## First moment of the spin response and the single-mode bound

The energy-weighted integral of the dynamic structure factor of a Heisenberg magnet is fixed by equal-time correlations on the coupled bonds. At zero temperature, dividing this integral by the inelastic intensity gives an upper bound on an excitation energy. Both statements are derived below for a single crystal, averaged over a powder, and evaluated for a model of spin tetrahedra.

### Premises and conventions

Consider $N$ spins at fixed positions $\mathbf r_i$, with dimensionless spin operators obeying $[S_i^x,S_j^y]=i\delta_{ij}S_i^z$ and cyclic permutations. The Hamiltonian is

$$
H=\sum_{\langle ij\rangle}J_{ij}\,\mathbf S_i\cdot\mathbf S_j ,
$$

where each bond is counted once and $J_{ij}>0$ is antiferromagnetic. The number $N$ is finite, so all sums over eigenstates are finite.

The state is the thermal ensemble $\rho=e^{-H/k_BT}/Z$, or its limit $T\to0$, which is the equal mixture of all ground states. Averages are $\langle X\rangle=\mathrm{Tr}(\rho X)$. Three properties follow:

1. **Stationarity.** $\rho$ commutes with $H$.
2. **Isotropy.** $H$ is invariant under a common rotation of all spins, so $\rho$ is too. The rotation that permutes $x\to y\to z\to x$ then gives
$$
\langle S_i^aS_j^a\rangle=\tfrac13\langle\mathbf S_i\cdot\mathbf S_j\rangle,\qquad a=x,y,z .
$$
3. **Time reversal.** The antiunitary operator $\Theta$ with $\Theta\mathbf S_i\Theta^{-1}=-\mathbf S_i$ leaves $H$, and therefore $\rho$, unchanged.

The Fourier component of the spin density is

$$
S_{\mathbf Q}^a=\frac1{\sqrt N}\sum_i e^{-i\mathbf Q\cdot\mathbf r_i}S_i^a ,\qquad (S^a_{\mathbf Q})^\dagger=S^a_{-\mathbf Q}.
$$

With eigenstates $H|n\rangle=E_n|n\rangle$ and probabilities $p_n$, the dynamic structure factor per spin is

$$
S^{aa}(\mathbf Q,\omega)=\sum_{m,n}p_n\,|\langle m|S^a_{\mathbf Q}|n\rangle|^2\,\delta(\hbar\omega-E_m+E_n).
$$

It has the dimension of an inverse energy, and it is integrated over $\hbar\omega$. Positive $\hbar\omega$ is energy given to the spins.

### Step 1: the moment as a double commutator

Define the first moment

$$
M(\mathbf Q)=\int_{-\infty}^{\infty}d(\hbar\omega)\;\hbar\omega\,S^{aa}(\mathbf Q,\omega).
$$

The delta function replaces $\hbar\omega$ by $E_m-E_n$. Since $(E_m-E_n)\langle m|S^a_{\mathbf Q}|n\rangle=\langle m|[H,S^a_{\mathbf Q}]|n\rangle$, completeness of the states $|m\rangle$ gives

$$
M(\mathbf Q)=\langle S^a_{-\mathbf Q}\,[H,S^a_{\mathbf Q}]\rangle .
$$

Write $A=S^a_{\mathbf Q}$. The outer commutator in $[A^\dagger,[H,A]]$ contains the second term $-[H,A]A^\dagger$. Stationarity and the cyclic property of the trace give

$$
\langle[H,A]A^\dagger\rangle=\langle AA^\dagger H-AHA^\dagger\rangle=-\langle A[H,A^\dagger]\rangle=-M(-\mathbf Q).
$$

Therefore

$$
\langle[A^\dagger,[H,A]]\rangle=M(\mathbf Q)+M(-\mathbf Q).
$$

The two moments are equal by time reversal. Antiunitarity conjugates the phase factors, so $\Theta S^a_{\mathbf Q}\Theta^{-1}=-S^a_{-\mathbf Q}$ and

$$
|\langle\Theta m|S^a_{-\mathbf Q}|\Theta n\rangle|=|\langle m|S^a_{\mathbf Q}|n\rangle| .
$$

The states $|\Theta n\rangle$ form another eigenbasis with the same energies and probabilities. Hence $S^{aa}(-\mathbf Q,\omega)=S^{aa}(\mathbf Q,\omega)$, and

$$
M(\mathbf Q)=\tfrac12\left\langle[S^a_{-\mathbf Q},[H,S^a_{\mathbf Q}]]\right\rangle .
$$

### Step 2: the commutator for one bond

Take $a=z$; the other components follow by cyclic permutation. For one bond, the spin algebra gives

$$
[\mathbf S_i\cdot\mathbf S_j,S_i^z]=i(S_i^xS_j^y-S_i^yS_j^x),
$$

$$
[\mathbf S_i\cdot\mathbf S_j,S_j^z]=-i(S_i^xS_j^y-S_i^yS_j^x).
$$

The two results have opposite signs because the bond conserves $S_i^z+S_j^z$. Spins outside the bond commute with it. With $e_i=e^{-i\mathbf Q\cdot\mathbf r_i}$,

$$
[H,S^z_{\mathbf Q}]=\frac{i}{\sqrt N}\sum_{\langle ij\rangle}J_{ij}(e_i-e_j)(S_i^xS_j^y-S_i^yS_j^x).
$$

For the outer commutator, the required relations are

$$
[S_i^z,S_i^xS_j^y-S_i^yS_j^x]=i(S_i^xS_j^x+S_i^yS_j^y),
$$

$$
[S_j^z,S_i^xS_j^y-S_i^yS_j^x]=-i(S_i^xS_j^x+S_i^yS_j^y).
$$

The phases from $S^z_{-\mathbf Q}$ are $e_i^*$ and $e_j^*$. They combine with the inner phases into $|e_i-e_j|^2=2[1-\cos(\mathbf Q\cdot\mathbf d_{ij})]$, where $\mathbf d_{ij}=\mathbf r_i-\mathbf r_j$. The two factors $i$ give a minus sign:

$$
[S^z_{-\mathbf Q},[H,S^z_{\mathbf Q}]]
=-\frac2N\sum_{\langle ij\rangle}J_{ij}\left[1-\cos(\mathbf Q\cdot\mathbf d_{ij})\right](S_i^xS_j^x+S_i^yS_j^y).
$$

### Step 3: the sum rule

Isotropy gives $\langle S_i^xS_j^x+S_i^yS_j^y\rangle=\tfrac23\langle\mathbf S_i\cdot\mathbf S_j\rangle$. Half the average of the double commutator is therefore

$$
\boxed{\;
\int_{-\infty}^{\infty}d(\hbar\omega)\,\hbar\omega\,S^{aa}(\mathbf Q,\omega)
=-\frac{2}{3N}\sum_{\langle ij\rangle}J_{ij}\langle\mathbf S_i\cdot\mathbf S_j\rangle
\left[1-\cos(\mathbf Q\cdot\mathbf d_{ij})\right]
\;}
$$

This is the Hohenberg–Brinkman first-moment sum rule for the stated Hamiltonian and ensemble. Correlations between uncoupled spins do not enter, because their $J_{ij}$ vanishes. The moment vanishes at $\mathbf Q=0$, in accordance with conservation of total spin.

### Step 4: the bound at zero temperature

At $T=0$ the initial states are the $g$ ground states of energy $E_0$, each with $p_n=1/g$. The final states satisfy $E_m\ge E_0$. Define the inelastic structure factor by omitting final states of energy $E_0$:

$$
S_{\rm inel}(\mathbf Q)=\frac1g\sum_{n:\,E_n=E_0}\;\sum_{m:\,E_m>E_0}|\langle m|S^a_{\mathbf Q}|n\rangle|^2 .
$$

The omitted elastic terms carry zero energy transfer, so they contribute nothing to $M(\mathbf Q)$. Let $S_{\rm inel}(\mathbf Q)>0$, and let $\Delta(\mathbf Q)$ be the smallest $E_m-E_0>0$ with a nonzero matrix element. Replacing each energy transfer by this smallest value gives

$$
M(\mathbf Q)=\frac1g\sum_{n:\,E_n=E_0}\;\sum_{m:\,E_m>E_0}(E_m-E_0)|\langle m|S^a_{\mathbf Q}|n\rangle|^2
\ge\Delta(\mathbf Q)\,S_{\rm inel}(\mathbf Q).
$$

Thus

$$
\boxed{\;\Delta(\mathbf Q)\le\frac{M(\mathbf Q)}{S_{\rm inel}(\mathbf Q)}\;}
$$

Equality holds if and only if all inelastic weight at $\mathbf Q$ lies at one energy. This is the single-mode case.

For a periodic lattice and a $\mathbf Q$ allowed by its boundary conditions, translation by a lattice vector $\mathbf R$ gives $T_{\mathbf R}S^a_{\mathbf Q}T_{\mathbf R}^{-1}=e^{i\mathbf Q\cdot\mathbf R}S^a_{\mathbf Q}$. The operator therefore changes the translation eigenvalue of a ground state by this phase. The lowest excited level in the sectors so reached cannot exceed $\Delta(\mathbf Q)$, so it obeys the same bound.

### Step 5: powder average

In a powder with randomly oriented crystallites, all directions of $\mathbf Q$ relative to the crystal axes have equal weight at fixed $Q=|\mathbf Q|$. With $u$ the cosine of the angle between $\mathbf Q$ and $\mathbf d$,

$$
\overline{\cos(\mathbf Q\cdot\mathbf d)}
=\frac12\int_{-1}^{1}\cos(Qd\,u)\,du
=\frac{\sin(Qd)}{Qd}\equiv j_0(Qd).
$$

The averaged sum rule is

$$
\overline M(Q)=-\frac{2}{3N}\sum_{\langle ij\rangle}J_{ij}\langle\mathbf S_i\cdot\mathbf S_j\rangle
\left[1-j_0(Qd_{ij})\right].
$$

Let $\Delta_{\min}(Q)$ be the infimum of $\Delta(\mathbf Q)$ over directions with inelastic weight. Averaging $M(\mathbf Q)\ge\Delta_{\min}(Q)S_{\rm inel}(\mathbf Q)$ gives

$$
\Delta_{\min}(Q)\le\frac{\overline M(Q)}{\overline S_{\rm inel}(Q)} .
$$

The numerator and denominator are averaged separately, before the ratio is formed.

### Numerical illustration: a tetrahedron model for ZnCr₂O₄ powder

Represent ZnCr₂O₄ by a model in which every Cr site carries an assumed spin $3/2$. The sites are assumed to form separate regular tetrahedra of edge $d=$ 3 Å, without coupling between tetrahedra. Number the spins of one tetrahedron 1 to 4. The opposite bonds 12 and 34 have the assumed coupling $J'=$ 3 meV, and the other four bonds have the assumed coupling $J=$ 4 meV. The temperature is zero, and the chosen wave number is $Q=$ 1.5 Å⁻¹.

**Ground state.** Let $a$ and $b$ be the total-spin quantum numbers of pairs 12 and 34, and let $S$ be that of the tetrahedron. Expressing the scalar products through squares of total spins gives

$$
E(a,b,S)=\frac J2S(S+1)-\frac{J-J'}2\left[a(a+1)+b(b+1)\right]-\frac{15}{2}J' .
$$

Since $J>J'>0$, the energy is lowest for $a=b=3$ and $S=0$. These values are compatible and occur once, so the ground state is a unique singlet.

**Bond correlations.** Within a pair,

$$
\langle\mathbf S_1\cdot\mathbf S_2\rangle=\tfrac12\left[3\cdot4-2\cdot\tfrac{15}{4}\right]=\tfrac94 .
$$

Since the total spin is zero, $\langle(\mathbf S_1+\mathbf S_2)\cdot(\mathbf S_3+\mathbf S_4)\rangle=-12$. The state is symmetric, up to a sign, under exchange within either pair, so each of the four cross bonds has

$$
\langle\mathbf S_1\cdot\mathbf S_3\rangle=-3 .
$$

**First moment.** There are four spins per tetrahedron, and all six bonds have length $d$. The powder sum rule becomes

$$
\overline M(Q)=-\frac16\left[2J'\frac94+4J(-3)\right](1-j_0)
=\left(2J-\frac34J'\right)(1-j_0),
$$

with $j_0=j_0(Qd)$.

**Inelastic intensity.** A singlet has $\langle S_i^a\rangle=0$. The unique ground state thus has no elastic weight, and correlations between different tetrahedra vanish. The sum of the six bond correlations is $2\cdot\tfrac94-4\cdot3=-\tfrac{15}2$. Counting each pair in both orders gives

$$
\overline S_{\rm inel}(Q)=\frac1{4}\cdot\frac13\left[4\cdot\frac{15}{4}-15j_0\right]
=\frac54(1-j_0).
$$

**Bound.** The factor $1-j_0$ is positive for $Qd>0$ and cancels:

$$
\Delta_{\min}(Q)\le\frac{\overline M(Q)}{\overline S_{\rm inel}(Q)}=\frac{8J-3J'}5 .
$$

The values for the chosen parameters are:

| Quantity | Value |
|---|---|
| $j_0(Qd)$ | −0.217 |
| $\overline M(Q)$ | 7.00 meV |
| $\overline S_{\rm inel}(Q)$ | 1.52 |
| Upper bound $\overline M/\overline S_{\rm inel}$ | 4.60 meV |

**Check from the spectrum.** The operator $S^a_{\mathbf Q}$ is a sum of single-spin vector components, so it takes the singlet to states with $S=1$ in one tetrahedron. For pair 12, split the sum as

$$
e_1S_1^a+e_2S_2^a=\frac{e_1+e_2}2(S_1^a+S_2^a)+\frac{e_1-e_2}2(S_1^a-S_2^a).
$$

The first part conserves $a=3$. The second is odd under exchange of the two spins. As a vector operator it changes $a$ by at most one, and since $a=3$ is the maximum and is even under exchange, it leads to $a=2$. The same applies to pair 34. The energy formula then gives two excitation energies:

$$
\varepsilon_1=J,\qquad \varepsilon_2=J+3(J-J').
$$

For the upper line, isotropy gives

$$
\langle(S_1^a-S_2^a)^2\rangle=\tfrac13\left[4\cdot\tfrac{15}{4}-12\right]=1 .
$$

The powder average of $|e_1-e_2|^2/4$ is $(1-j_0)/2$. Two pairs, divided by four spins, contribute the weight $(1-j_0)/4$ at $\varepsilon_2$. The remaining weight at $\varepsilon_1$ is $1-j_0$. Their energy-weighted sum is

$$
(1-j_0)\left[J+\frac{J+3(J-J')}4\right]=(1-j_0)\left(2J-\frac34J'\right),
$$

which reproduces $\overline M(Q)$. The lowest excitation energy seen in the model powder is therefore $J=$ 4 meV, below the bound of 4.60 meV. The difference arises from the line at 7.00 meV, which carries one fifth of the inelastic weight.

The plot below shows the bound and the two excitation energies of the model against $J'$, with $J=$ 4 meV held fixed. The bound lies between the two lines for $J'<J$, and its distance from the lower line shrinks as $J'$ grows. All three energies converge as $J'$ approaches $J$, where the inelastic weight gathers at one energy and the bound becomes tight.

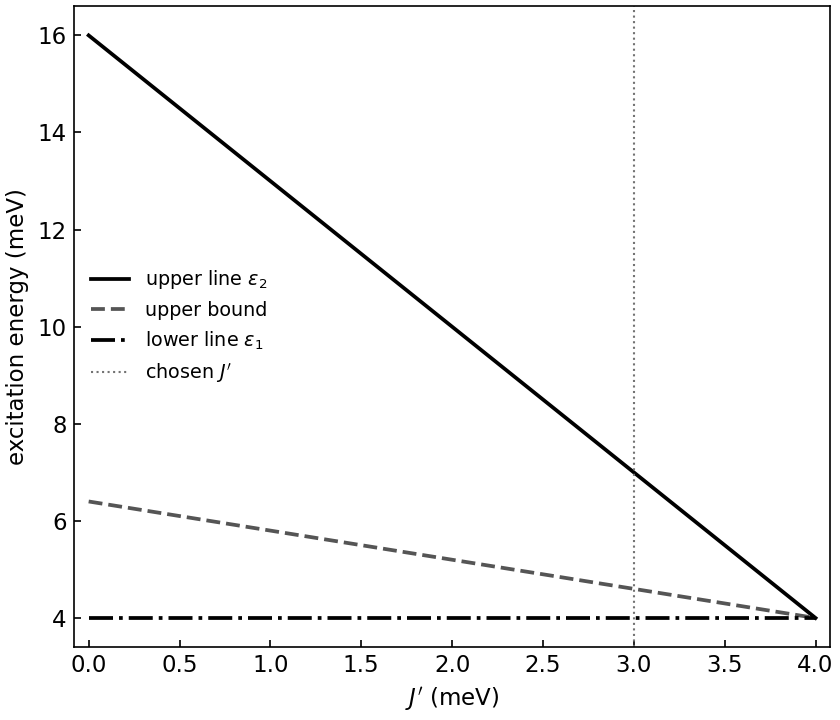

